# Attraction of a molecule to a film-covered substrate

A molecule at height $z$ above a film of thickness $t$ on a thick substrate has, for additive pair attractions, the energy

$$
V(z)=-\frac{C_f}{z^3}+\frac{C_f-C_s}{(z+t)^3}.
$$

Here $C_f$ and $C_s$ are the $C_3$ coefficients that the molecule would have above a half-space of film material and above a half-space of substrate material. The derivation below gives this formula, its two limits with error bounds, and the height at which the attraction changes from that of the film to that of the substrate.

## Premises and conventions

1. **Geometry.** The film fills the depths from $0$ to $t$ below a flat outer surface, and the substrate fills all depths beyond $t$. Both extend without limit sideways. The molecule is a point at height $z>0$ above the outer surface.
2. **Pair energy.** The molecule and an atom of species $a$ at distance $r$ have the energy $-C_{6,a}/r^6$, with $C_{6,a}>0$. This form is used at every distance, so retardation is left out.
3. **Additivity.** The total energy is the sum of the pair energies. The film does not alter the pair energy between the molecule and a substrate atom.
4. **Continuum.** Each material has uniform number densities $n_a$ up to a sharp boundary, so sums over atoms become integrals over volume.
5. **Zero and sign.** The energy is zero at infinite separation, and a negative energy means attraction. Short-range repulsion is not part of $V$.

The pair constants and densities of one material enter through one combination:

$$
K=\sum_a n_a C_{6,a}.
$$

A volume element $dv$ at distance $r$ from the molecule contributes $-K\,dv/r^6$. The film has the constant $K_f$ and the substrate has $K_s$. A compound film needs no separate treatment, because the sum over $a$ covers all its species.

## Step 1: one thin layer

Take a plane layer of thickness $dh$ at perpendicular distance $h$ from the molecule. A ring in this layer with radius $\rho$ and width $d\rho$ has the volume $2\pi\rho\,d\rho\,dh$. All its points lie at the distance $r=\sqrt{\rho^2+h^2}$. The layer therefore contributes

$$
dV=-K\,dh\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+h^2)^3}.
$$

The substitution $u=\rho^2$, $du=2\rho\,d\rho$ gives

$$
\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+h^2)^3}
=\pi\int_0^\infty\frac{du}{(u+h^2)^3}
=\pi\left[-\frac{1}{2(u+h^2)^2}\right]_0^\infty
=\frac{\pi}{2h^4}.
$$

Hence

$$
dV=-\frac{\pi K}{2h^4}\,dh .
$$

The sideways integration has turned the sixth power of the pair law into a fourth power.

## Step 2: a slab and a half-space

A slab of one material between the distances $h_1$ and $h_2>h_1$ is a stack of such layers. By additivity,

$$
V_{\text{slab}}=-\frac{\pi K}{2}\int_{h_1}^{h_2}\frac{dh}{h^4}
=-\frac{\pi K}{6}\left(\frac{1}{h_1^3}-\frac{1}{h_2^3}\right).
$$

A half-space whose surface is at distance $z$ has $h_1=z$ and $h_2\to\infty$. Its energy is $-C_3/z^3$ with

$$
C_3=\frac{\pi K}{6}.
$$

This fixes $C_f=\pi K_f/6$ and $C_s=\pi K_s/6$.

A second way of slicing the half-space checks the factor. A sphere of radius $r>z$ about the molecule cuts the half-space in a cap of area $2\pi r(r-z)$. Summing over such caps gives

$$
K\int_z^\infty\frac{2\pi r(r-z)}{r^6}\,dr
=2\pi K\left(\frac{1}{3z^3}-\frac{1}{4z^3}\right)
=\frac{\pi K}{6z^3},
$$

which is the same magnitude.

## Step 3: film and substrate together

The film is a slab with $h_1=z$ and $h_2=z+t$. The substrate is a half-space whose surface is at distance $z+t$. Their energies are

$$
V_f=-C_f\left[\frac{1}{z^3}-\frac{1}{(z+t)^3}\right],\qquad
V_s=-\frac{C_s}{(z+t)^3}.
$$

Adding them and collecting the terms in $(z+t)^{-3}$ gives

$$
V(z)=-\frac{C_f}{z^3}+\frac{C_f-C_s}{(z+t)^3}.
$$

The first term is the energy above an unlimited depth of film material. The second term replaces the film material beyond depth $t$ by substrate material. Two checks follow at once: for $C_f=C_s$ the second term vanishes, and for $t=0$ the sum is $-C_s/z^3$.

## Step 4: an effective coefficient

Define a height-dependent coefficient by $V(z)=-C_{\text{eff}}(z)/z^3$, and introduce the ratio

$$
s=\frac{z}{z+t}.
$$

Multiplying $V$ by $-z^3$ gives

$$
C_{\text{eff}}=C_f-(C_f-C_s)s^3=(1-s^3)\,C_f+s^3\,C_s .
$$

The effective coefficient is thus a weighted mean of the two half-space coefficients, and the substrate has the weight $s^3$. As $z$ runs from $0$ to infinity, $s$ rises steadily from $0$ to $1$. Three consequences follow:

- $C_{\text{eff}}$ lies between $C_f$ and $C_s$ at every finite height when they differ.
- $C_{\text{eff}}$ moves in one direction from $C_f$ to $C_s$ as the molecule recedes.
- $V$ is negative at every height, whichever coefficient is larger.

## Step 5: the two limits and their errors

**Near the film.** From the weighted mean,

$$
\frac{C_{\text{eff}}}{C_f}-1=\left(\frac{C_s}{C_f}-1\right)s^3 .
$$

Since $z+t>t$, the weight obeys $s^3<(z/t)^3$. Therefore

$$
\left|\frac{C_{\text{eff}}}{C_f}-1\right|\le\left|\frac{C_s}{C_f}-1\right|\left(\frac{z}{t}\right)^3 .
$$

For fixed coefficients the right side vanishes as $z/t\to0$, and

$$
V\simeq-\frac{C_f}{z^3}\qquad(z\ll t).
$$

**Far from the film.** The same mean gives

$$
\frac{C_{\text{eff}}}{C_s}-1=\left(\frac{C_f}{C_s}-1\right)(1-s^3).
$$

The factor $1-s^3=(1-s)(1+s+s^2)$ is smaller than $3(1-s)=3t/(z+t)$, because $s<1$. Therefore

$$
\left|\frac{C_{\text{eff}}}{C_s}-1\right|\le\left|\frac{C_f}{C_s}-1\right|\frac{3t}{z+t}.
$$

For fixed coefficients the right side vanishes as $z/t\to\infty$, and

$$
V\simeq-\frac{C_s}{z^3}\qquad(z\gg t).
$$

The two limits are approached at different rates. The error of the film limit falls as the third power of $z/t$, while that of the substrate limit falls as the first power of $t/z$. To see the latter term explicitly, expand $(1+t/z)^{-3}=1-3t/z+\dots$ in the energy:

$$
V=-\frac{C_s}{z^3}-\frac{3(C_f-C_s)t}{z^4}+\dots
$$

The second term is the Step 1 energy of a layer of thickness $t$ at distance $z$, with $K$ replaced by the difference $K_f-K_s$. Seen from afar, the film is a thin layer in which substrate material has been exchanged for film material.

## Step 6: where the crossover lies

**Midpoint of the coefficient.** For $C_f\ne C_s$, $C_{\text{eff}}$ is halfway between its two limits when $s^3=1/2$. Solving $z/(z+t)=2^{-1/3}$ for $z$ gives

$$
z_{1/2}=\frac{t}{2^{1/3}-1}.
$$

This is 3.85 times the film thickness. The two coefficients have dropped out, so within the premises the midpoint depends on the thickness alone.

**Equal shares of the energy.** A different question is where film and substrate contribute equally to $V$. The condition $V_f=V_s$ reads $C_f(1-s^3)=C_s s^3$, so that $s^{-3}=1+C_s/C_f$. Since $s^{-1}=1+t/z$,

$$
z_{\text{eq}}=\frac{t}{(1+C_s/C_f)^{1/3}-1}.
$$

This height does depend on the coefficients. It equals $z_{1/2}$ for $C_s=C_f$ and lies below it for $C_s>C_f$, because a more strongly attracting substrate reaches an equal share at a smaller weight.

**Limits of a tolerance band.** Let $\delta$ be an accepted relative error. Setting the error of the film limit equal to $\delta$ gives

$$
s_{\text{near}}=\left(\frac{\delta\,C_f}{|C_s-C_f|}\right)^{1/3},
$$

and setting the error of the substrate limit equal to $\delta$ gives

$$
s_{\text{far}}=\left(1-\frac{\delta\,C_s}{|C_s-C_f|}\right)^{1/3}.
$$

Each ratio converts to a height by $z=ts/(1-s)$. These heights exist when $\delta C_f$ and $\delta C_s$, respectively, are smaller than $|C_s-C_f|$. Below $z_{\text{near}}$ the film coefficient suffices within $\delta$, and above $z_{\text{far}}$ the substrate coefficient does. When $\delta(C_f+C_s)<|C_s-C_f|$, the near height is the smaller one, and between the two heights neither coefficient alone suffices within $\delta$.

## Step 7: force and local power law

The force along the outward normal is $F=-dV/dz$. Differentiation gives

$$
F=-\frac{3C_f}{z^4}+\frac{3(C_f-C_s)}{(z+t)^4}
=-\frac{3}{z^4}\left[(1-s^4)C_f+s^4C_s\right].
$$

The force is again governed by a weighted mean, but the substrate weight is now $s^4$. Since $s^4<s^3$ for $0<s<1$, the substrate counts for less in the force than in the energy at the same height. The midpoint of the force coefficient follows from $s^4=1/2$:

$$
z_F=\frac{t}{2^{1/4}-1},
$$

or 5.29 film thicknesses.

The local exponent $n=-d\ln|V|/d\ln z$ shows how the crossover changes the fall of the energy. From $n=-zV'/V$,

$$
n=3\,\frac{C_f+(C_s-C_f)s^4}{C_f+(C_s-C_f)s^3}
=3-\frac{3(C_s-C_f)s^3(1-s)}{C_{\text{eff}}}.
$$

The exponent tends to 3 in both limits. In between it is below 3 for $C_s>C_f$ and above 3 for $C_s<C_f$. A substrate that attracts more strongly than the film thus makes the energy fall more slowly than $z^{-3}$ through the crossover.

## Numerical illustration: CH₄ above native Al₂O₃ on aluminium

The model has an oxide film of thickness $t=$ 2 nm on a thick aluminium substrate. The coefficients for the CH₄ molecule are assumed: $C_f=$ 1.2 eV Å³ for the oxide and $C_s=$ 2.0 eV Å³ for the metal. The energies and heights below are therefore results of this model, with the unretarded pair law kept at every height.

Take a tolerance $\delta$ of 10 %. The formulas of Step 6 give $z_{\text{near}}=$ 2.27 nm and $z_{\text{far}}=$ 19.9 nm. The midpoint is $z_{1/2}=$ 7.69 nm. The table adds a molecule close to the surface, at 0.4 nm.

| Height (nm) | Substrate weight $s^3$ (%) | $C_{\text{eff}}$ (eV Å³) | $V$ (meV) |
|---|---|---|---|
| 0.4 | 0.463 | 1.20 | −18.8 |
| 2.27 | 15 | 1.32 | −0.113 |
| 7.69 | 50 | 1.60 | −0.00351 |
| 19.9 | 75 | 1.80 | −2.29 × 10⁻⁴ |

At 0.4 nm the buried metal raises the effective coefficient by 0.309 % over that of the oxide. Without the oxide, a molecule at the same height above the metal surface would have the energy −31.2 meV instead of −18.8 meV. The film therefore sets the attraction close to the surface, although the metal has the larger coefficient.

The metal and the oxide contribute equally at $z_{\text{eq}}=$ 5.17 nm, below the midpoint, as Step 6 requires for $C_s>C_f$. At the midpoint the local exponent is 2.85, which is below 3. The force reaches its own midpoint farther out, at $z_F=$ 10.6 nm. Beyond 19.9 nm the energy follows $-C_s/z^3$ within the chosen tolerance.

The effective coefficient rises steadily with height, from near the oxide value towards the metal value. The plot shows $C_{\text{eff}}$ against $z$ on a logarithmic height axis, for $t=$ 2 nm, $C_f=$ 1.2 eV Å³ and $C_s=$ 2.0 eV Å³. Between the outer vertical lines, $z_{\text{near}}$ and $z_{\text{far}}$, neither half-space coefficient alone suffices within the tolerance of 10 %.

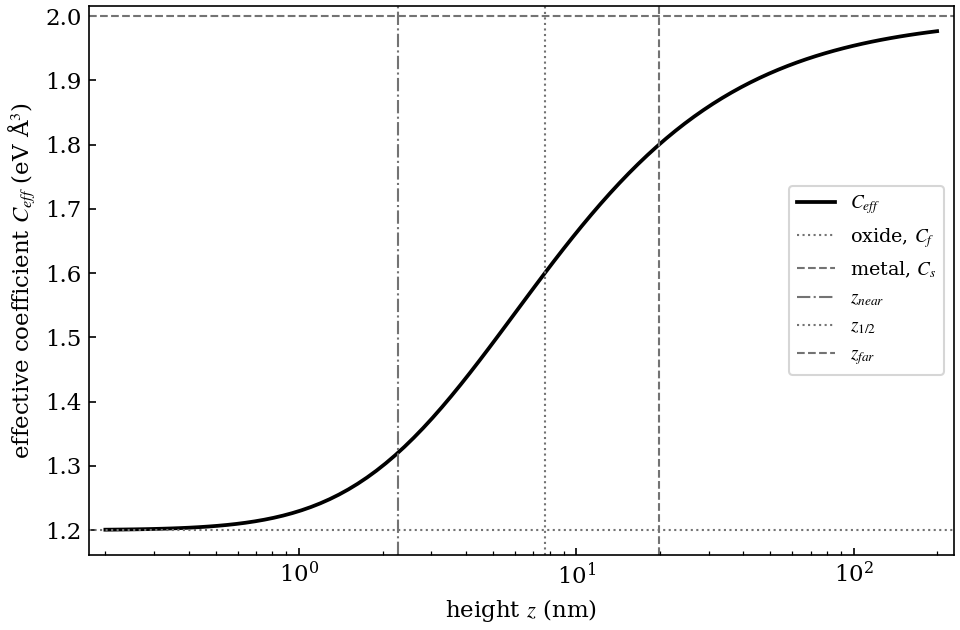

